Koopmans' theorem for closed shells and configuration averages

Conventions

An atom or ion has a fixed point nucleus of charge Z. Its nonrelativistic Hamiltonian H contains the kinetic energy, the attraction to the nucleus and the repulsion 1/r₁₂ of each electron pair. Lengths are in bohr (a₀) and energies in hartree (Eₕ = 27.211 eV). A removed electron is at rest at infinity and has zero energy.

Subshell i has angular momentum lᵢ and contains gᵢ = 4lᵢ + 2 spin orbitals, each the product of Pᵢ(r)/r, a spherical harmonic Yₗₘ and a spin function. The radial functions Pᵢ are real and normalised, vanish at r = 0 and at infinity, and are orthogonal when they have the same l. A configuration is a list of occupations wᵢ, and a subshell is closed when wᵢ = gᵢ. With radial integrals running from 0 to ∞, define

hᵢ = −½ d²/dr² + lᵢ(lᵢ + 1)/(2r²) − Z/r,
Iᵢ = ∫ Pᵢ hᵢ Pᵢ dr,
uₖ(r,s) = min(r,s)ᵏ / max(r,s)ᵏ⁺¹,
Vᵏ(ij) = ∫ Pᵢ(s) Pⱼ(s) uₖ(r,s) ds, a function of r,
Fᵏ(ij) = ∫ Pᵢ² Vᵏ(jj) dr,
Gᵏ(ij) = ∫ Pᵢ Pⱼ Vᵏ(ij) dr.

These definitions give Gᵏ(ii) = Fᵏ(ii).

Problem 1. The average energy of a configuration

By the Slater–Condon rules, the energy of a determinant of orthonormal spin orbitals is the sum of Iᵢ over its electrons plus the sum of J(ab) − K(ab) over its pairs of spin orbitals a, b. With spin sums included in the integrals,

J(ab) = ∫∫ |ψa(1)|² |ψb(2)|² / r₁₂,
K(ab) = ∫∫ ψa*(1) ψb*(2) ψb(1) ψa(2) / r₁₂.

Let E(ii) be the mean of J − K over all pairs of distinct spin orbitals of subshell i. Let E(ij) be its mean over all pairs with one member in i and one in j. Find the mean energy Eav of all determinants of a configuration.

Predict: does the repulsion inside a subshell grow as wᵢ² or as wᵢ(wᵢ − 1)?

Solution. A given spin orbital of subshell i is occupied in the fraction wᵢ/gᵢ of the determinants. A given pair inside the subshell is occupied in the fraction wᵢ(wᵢ − 1)/[gᵢ(gᵢ − 1)], and there are gᵢ(gᵢ − 1)/2 such pairs. A given pair from two different subshells is occupied in the fraction wᵢwⱼ/(gᵢgⱼ), and there are gᵢgⱼ such pairs. Multiplying each fraction by its count gives

Eav = Σᵢ wᵢIᵢ + Σᵢ ½wᵢ(wᵢ − 1)E(ii) + Σ(i<j) wᵢwⱼE(ij).   (1)

Eav is the trace of H over the configuration divided by the number of determinants. A trace is independent of the orthonormal basis, so Eav is also the mean of the LS term energies with weights (2L + 1)(2S + 1).

Problem 2. The pair energies

Express E(ij) and E(ii) through the radial integrals. Use the expansion 1/r₁₂ = Σₖ uₖ(r₁,r₂) Lₖ(cos γ), where Lₖ is a Legendre polynomial and γ is the angle between the two position vectors. Use also the addition theorem Σₘ Yₗₘ*(1) Yₗₘ(2) = (2l + 1) Lₗ(cos γ)/(4π).

Predict: which multipoles k survive in J after a sum over a whole subshell?

Solution. At γ = 0 the addition theorem shows that the summed density of a subshell is spherical. The terms with k > 0 therefore drop out, and the sum of J over all gᵢgⱼ pairs is gᵢgⱼF⁰(ij).

K vanishes for opposite spins, which leaves two spin combinations. The sums over the two magnetic quantum numbers each produce a Legendre polynomial, and the angular integration leaves the coefficient

cₖ(l,l′) = ½ ∫ Lₗ(x) Lₖ(x) Lₗ′(x) dx, taken from −1 to 1.

The sum of K is then 2(2lᵢ + 1)(2lⱼ + 1) Σₖ cₖGᵏ(ij) = ½gᵢgⱼ Σₖ cₖGᵏ(ij). Division by gᵢgⱼ gives

E(ij) = F⁰(ij) − ½ Σₖ cₖ(lᵢ,lⱼ) Gᵏ(ij).   (2)

Inside one subshell the same sums may be used, because the terms with a = b cancel: J(aa) = K(aa). The divisor is now g(g − 1), the number of ordered pairs of distinct spin orbitals. Since c₀(l,l) = 1/(2l + 1) = 2/g, the coefficient of F⁰ is (g² − g)/[g(g − 1)] = 1. Hence

E(ii) = F⁰(ii) − [(2lᵢ + 1)/(4lᵢ + 1)] Σ(k>0) cₖ(lᵢ,lᵢ) Fᵏ(ii).   (3)

For s and p subshells the coefficients needed are c₁(0,1) = 1/3 and c₂(1,1) = 2/15, so that

E(sp) = F⁰(sp) − G¹(sp)/6,
E(pp) = F⁰(pp) − (2/25)F²(pp).

The pair energies depend on the radial functions and contain no occupation numbers.

Problem 3. The radial equation and its eigenvalue

Make Eav stationary under variations of Pᵢ that preserve orthonormality. Express the multiplier εᵢ of the normalisation condition through Iᵢ and the pair energies.

Predict: E(ii) is of fourth degree in Pᵢ, while Iᵢ and E(ij) are of second degree. What happens to the factor ½ in (1)?

Solution. A change δPᵢ produces

δIᵢ = 2 ∫ δPᵢ hᵢPᵢ dr,
δFᵏ(ii) = 4 ∫ δPᵢ Vᵏ(ii) Pᵢ dr,
δF⁰(ij) = 2 ∫ δPᵢ V⁰(jj) Pᵢ dr,
δGᵏ(ij) = 2 ∫ δPᵢ Vᵏ(ij) Pⱼ dr.

The extra factor 2 in the second line cancels the ½. Thus δEav = 2wᵢ ∫ δPᵢ fᵢPᵢ dr, where

fᵢPᵢ = hᵢPᵢ + (wᵢ − 1)[V⁰(ii) − ((2lᵢ + 1)/(4lᵢ + 1)) Σ(k>0) cₖVᵏ(ii)]Pᵢ + Σ(j≠i) wⱼ[V⁰(jj)Pᵢ − ½ Σₖ cₖVᵏ(ij)Pⱼ].   (4)

To impose the constraints, subtract from Eav a term wᵢεᵢ ∫ Pᵢ² dr for each subshell and a term 2λᵢⱼ ∫ PᵢPⱼ dr for each pair of subshells with equal l. Stationarity gives the radial self-consistent-field (SCF) equations

fᵢPᵢ = εᵢPᵢ + Σ(j≠i, same l) (λᵢⱼ/wᵢ)Pⱼ.   (5)

Multiply by Pᵢ and integrate. Orthogonality removes the λᵢⱼ, and the brackets of (4) turn into (3) and (2):

εᵢ = Iᵢ + (wᵢ − 1)E(ii) + Σ(j≠i) wⱼE(ij).   (6)

For radial functions that do not solve (5), we take (6), which equals ∫ Pᵢ fᵢPᵢ dr, as the definition of εᵢ.

Problem 4. Removing an electron with frozen functions

Lower wᵢ by one, keeping every radial function and every other occupation. Call the system before removal the parent and the system after removal the ion, whatever their charges. Find the change of Eav.

Predict: how many pairs disappear inside subshell i, and how many between i and another subshell j?

Solution. By Problem 2 the pair energies stay the same, so the change lies in the coefficients of (1). That of Iᵢ falls by 1. That of E(ii) falls by

½wᵢ(wᵢ − 1) − ½(wᵢ − 1)(wᵢ − 2) = wᵢ − 1,

and that of E(ij) falls by wⱼ. These are the coefficients in (6). Therefore

εᵢ = Eav(wᵢ) − Eav(wᵢ − 1), with frozen radial functions.   (7)

This is Koopmans' theorem for configuration averages: the frozen removal energy is −εᵢ. The identity holds for any orthonormal radial functions. Self-consistency adds that εᵢ is the multiplier in (5).

Predict: is Eav the sum of the wᵢεᵢ?

By (6), that sum contains each one-electron energy once and each pair energy twice. The correct relation is Eav = ½ Σᵢ wᵢ(Iᵢ + εᵢ).

Problem 5. Closed shells

Let every subshell of the parent be closed. (a) Show that (7) becomes a difference between the energies of two individual terms. (b) An orthogonal mixing of two radial functions with the same l leaves the parent determinant unchanged. Which mixtures make the frozen ion energy stationary?

Predict: how many LS terms can a single hole form?

Solution. (a) The parent configuration has one determinant, a ¹S state, whose energy E equals Eav. The ion has gᵢ determinants, one for each combination of an orbital projection from −lᵢ to lᵢ with a spin projection ±½. They form one doublet term with L = lᵢ. H commutes with the total orbital and spin angular momenta, so all states of this term have the same energy, which is then their average. The ion term lies at E − εᵢ.

(b) Put wᵢ = gᵢ in (4). Since gᵢ − 1 = 4lᵢ + 1 and ½gᵢc₀ = 1, the contribution of subshell i becomes gᵢ[V⁰(ii) − ½ Σₖ cₖVᵏ(ii)]Pᵢ, with k = 0 included. This has the form of the contributions of the other subshells. All radial functions of one l thus share a symmetric operator f:

fP = hP + Σⱼ gⱼ[V⁰(jj)P − ½ Σₖ cₖ(l,lⱼ) Pⱼ(r) ∫ Pⱼ(s)P(s)uₖ(r,s) ds].

The sum covers all occupied subshells. They enter through the sum of Pⱼ(r)Pⱼ(s) for each l, which the mixing leaves unchanged. A hole in a normalised mixture P therefore has the energy E − ∫ P fP dr.

By the Rayleigh principle this energy is stationary at the eigenvectors of the matrix ∫ Pᵢ fPⱼ dr. For solutions of (5) these are the functions with λᵢⱼ = 0, called canonical. The highest eigenvalue gives the lowest frozen ion energy among these mixtures.

Problem 6. Letting the ion relax

Let T be a family of orthonormal sets of radial functions. Suppose that the set P minimises the parent's Eav over T and that the set Q minimises the ion's Eav over the same family. The relaxed removal energy, or ΔSCF energy, is

Δ = Eav(wᵢ − 1; Q) − Eav(wᵢ; P).

Compare Δ with −εᵢ.

Predict: can relaxation raise the energy needed to remove the electron?

Solution. Add and subtract Eav(wᵢ − 1; P), and use (7):

Δ = −εᵢ(P) − R, where R = Eav(wᵢ − 1; P) − Eav(wᵢ − 1; Q).   (8)

The frozen set P is one of the candidates in the ion's minimisation, so the relaxation energy R is nonnegative.

Now add and subtract Eav(wᵢ; Q) instead. This gives Δ = −εᵢ(Q) + [Eav(wᵢ; Q) − Eav(wᵢ; P)], where εᵢ(Q) is (6) evaluated with the parent's occupations and the ion's functions. The bracket is nonnegative because P minimises the parent's energy. Together,

−εᵢ(Q) ≤ Δ ≤ −εᵢ(P).   (9)

To see when the upper inequality is strict, follow a smooth path in T with parameter t that passes through P. The parent's energy has zero slope at P, and (7) holds along the whole path. Hence, at P,

dEav(wᵢ − 1)/dt = −dεᵢ/dt.   (10)

If εᵢ changes to first order along such a path, the ion can lower its energy, and Δ < −εᵢ(P).

Problem 7. What the inequality covers

(a) Does the argument apply to both s holes of 1s²2s²2p⁶?

(b) For a closed-shell parent, does it bound the difference D between the lowest eigenvalues of H for ion and parent in the symmetries concerned?

(c) Find the frozen removal energy from the ³P term of a p² configuration outside closed subshells. For parallel spins with m = 1 and m = 0, the angular integrals give J = F⁰ − (2/25)F² and K = (3/25)F².

Predict: in which of the three cases does −εᵢ remain a proven upper bound?

Solution. (a) Let T allow the two s functions to be interchanged. The interchange turns 1s¹2s²2p⁶ into 1s²2s¹2p⁶, so the two minimisations have the same minimum. It describes the lower of the two ²S hole states. A stationary solution for the higher hole state is not this minimum, and the step R ≥ 0 is not established for it. The bound refers to the lowest hole state of each symmetry.

(b) By the variational principle, the two minimised energies exceed the corresponding eigenvalues by amounts d(ion) ≥ 0 and d(parent) ≥ 0. Then Δ − D = d(ion) − d(parent). The principle does not fix the sign of this difference, so (9) supplies no bound on D.

(c) The determinant with m = 1 and m = 0 and both spins up belongs to ³P. Its pair energy is J − K = F⁰ − (5/25)F², which lies (3/25)F² below E(pp). By the addition theorem, the interaction with the closed subshells is the same for every p spin orbital. The ³P term therefore lies at Eav − (3/25)F².

The p¹ ion has a single term, which lies at its own average. The frozen removal energy is −εᵢ + (3/25)F². Evaluate εᵢ and F² with the functions that minimise the ³P energy over T. These functions are one of the candidates in the ion's minimisation, so the frozen removal energy is then an upper bound on the ΔSCF energy for removal from that term. For open-shell parents, (7) and (9) relate averages, and the displacement of each term from its average has to be added.

Problem 8. A model of the fluoride ion

The ion F⁻ has Z = 9 and the closed-shell configuration 1s²2s²2p⁶. Detachment of a 2p electron leaves the neutral atom in 1s²2s²2p⁵, whose single term is ²P. With the normalised function φ(ζ) = (4ζ⁵/3)^(1/2) r² exp(−ζr), take the trial family

P(1s) = 2α^(3/2) r exp(−αr),
P(2s) = [φ(β) − σP(1s)] / √(1 − σ²),
P(2p) = [φ(ζ₁) + tφ(ζ₂)] / √(1 + 2St + t²).

Here σ is the overlap of P(1s) with φ(β), and S is the overlap of φ(ζ₁) with φ(ζ₂). The exponents are assumed parameters of the model: α = 8.7, β = 2.5, ζ₁ = 1.6 and ζ₂ = 4.0, in units of 1/a₀. The s functions are the same for anion and atom. The variational parameter t, with 0 ≤ t ≤ 1, sets the weight of the compact component of the 2p function.

Write both energies and ε(2p) as functions of t, and reduce the integrals to closed form.

Predict: are the integrals among the s electrons needed for the detachment energy?

Solution. They contribute the same constant to both energies, so they cancel. Collect the remaining terms of (1) into the energy C of one 2p electron in the field of the nucleus and the s electrons, and the 2p pair energy U:

C(t) = I(2p) + 2[F⁰(1s,2p) − G¹(1s,2p)/6] + 2[F⁰(2s,2p) − G¹(2s,2p)/6],
U(t) = F⁰(2p,2p) − (2/25)F²(2p,2p).

Six electrons form 15 pairs and five form 10. With the constant dropped, the energies of anion and atom are

W₆(t) = 6C + 15U,  W₅(t) = 5C + 10U.   (11)

Equation (6) gives ε(2p) = C + 5U, which equals W₆ − W₅, as (7) requires.

The formula ∫ rⁿ exp(−pr) dr = n!/pⁿ⁺¹ gives the overlaps

σ = 12α^(3/2) (4β⁵/3)^(1/2) / (α + β)⁴ = 0.2233,
S = [2√(ζ₁ζ₂)/(ζ₁ + ζ₂)]⁵ = 0.6021.

For l = 1, applying h to r² exp(−yr) multiplies that function by (2y − Z)/r − y²/2. Its matrix element with r² exp(−xr) is therefore

24[xy/2 − Z(x + y)/4] / (x + y)⁵,

and I(2p) is a sum of such elements.

Each Fᵏ and Gᵏ is a sum of double integrals over powers times exponentials. Splitting the region of integration at r = s gives, for the values m, n ≥ k + 1 that occur here,

∫∫ rᵐ exp(−pr) sⁿ exp(−qs) uₖ(r,s) dr ds = A(m − k − 1, p; n + k, q) + A(n − k − 1, q; m + k, p).   (12)

Here A(μ, p; ν, q) is the integral of r^μ exp(−pr) s^ν exp(−qs) over r > s. Integrating over r first yields

A(μ, p; ν, q) = Σ(j = 0 to μ) μ! (ν + j)! / [j! p^(μ − j + 1) (p + q)^(ν + j + 1)].

C and U are thus rational functions of t with known coefficients.

Problem 9. Frozen detachment from F⁻

Minimise W₆ and find the Koopmans detachment energy of the model.

Predict: which sign must ε(2p) have if frozen detachment is to cost energy?

Solution. The minimum, where dW₆/dt = 0, lies at t₆ = 0.5246. The integrals there are, in Eₕ:

I(2p) = -7.66176
F⁰(1s,2p) = 1.16049
G¹(1s,2p) = 0.09959
F⁰(2s,2p) = 0.82567
G¹(2s,2p) = 0.49652
F⁰(2p,2p) = 0.77715
F²(2p,2p) = 0.33563

They combine to C = -3.88814 Eₕ and U = 0.75030 Eₕ. By (11) the anion has W₆(t₆) = -12.0744 Eₕ, and the frozen atom has W₅(t₆) = -11.9377 Eₕ. The orbital energy is negative:

ε(2p) = C + 5U = -0.1367 Eₕ.

At t₆ the energy is stationary within the space spanned by φ(ζ₁) and φ(ζ₂). Equation (5) projected on that space therefore holds, and ε(2p) is an eigenvalue of the resulting 2 × 2 problem with overlap S.

By Problem 5, the frozen energy for the step from ¹S to ²P is −ε(2p) = 3.72 eV.

Problem 10. Relaxed detachment from F⁻

Let the 2p function of the neutral atom relax. Find R and Δ, and check (9).

Predict: at t₆ the slope of ε(2p) is dε/dt = 0.907 Eₕ. Will the 2p function contract or expand?

Solution. The slope is positive, so by (10) W₅ falls as t increases, and R is strictly positive. The minimum of W₅ lies at t₅ = 0.6825, where the compact component has more weight. The mean radius ∫ r P(2p)² dr contracts from 1.21 a₀ to 1.13 a₀.

At t₅ one finds C = -4.01150 Eₕ and U = 0.80540 Eₕ, so that W₅(t₅) = -12.0035 Eₕ. The contraction lowers 5C by 0.6168 Eₕ and raises the repulsion 10U by 0.5510 Eₕ. The net gain is

R = W₅(t₆) − W₅(t₅) = 0.0657 Eₕ = 1.79 eV.

The relaxed detachment energy is

Δ = W₅(t₅) − W₆(t₆) = 0.0709 Eₕ = 1.93 eV,

which equals −ε(2p) − R, as (8) requires. Evaluating −(C + 5U) at t₅ gives the lower limit in (9), and the two inequalities read

-0.42 eV < 1.93 eV < 3.72 eV.

These values belong to the model with its assumed exponents and fixed s functions. In this model Δ is positive, so F⁻ lies below the relaxed ²P atom plus a free electron, and relaxation of the 2p function removes 48% of the Koopmans detachment energy.

Frozen and relaxed detachment are compared on the curves W₆(t) of the anion and W₅(t) of the atom, both measured from W₆(t₆), with the exponents and the s functions held fixed. Directly above the anion's minimum at t₆ = 0.5246, the atom's curve is still falling as it crosses the frozen value −ε(2p) = 3.72 eV, and it reaches its own minimum Δ = 1.93 eV at t₅ = 0.6825. The gap between the two horizontal lines is the relaxation energy R = 1.79 eV.

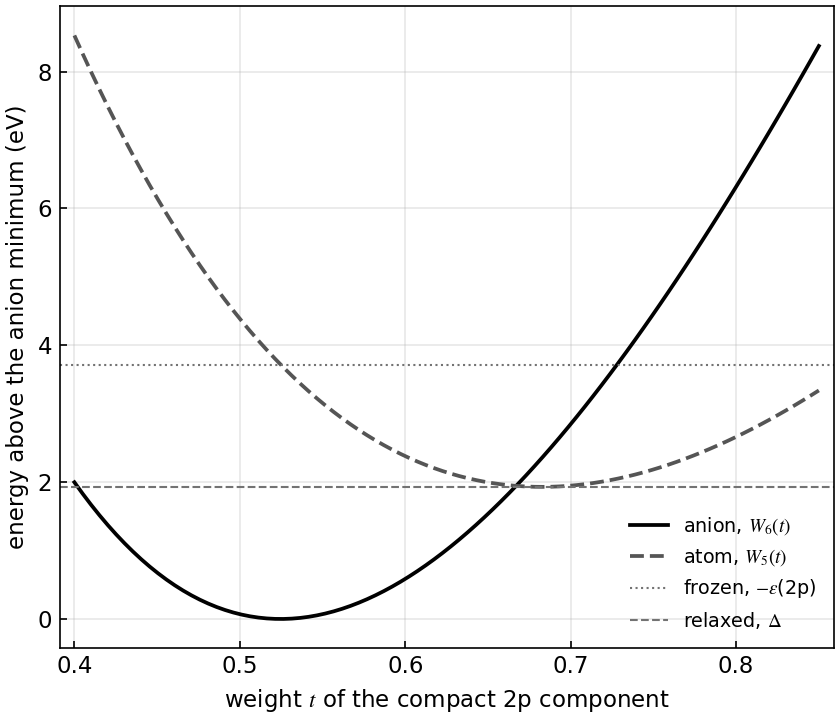

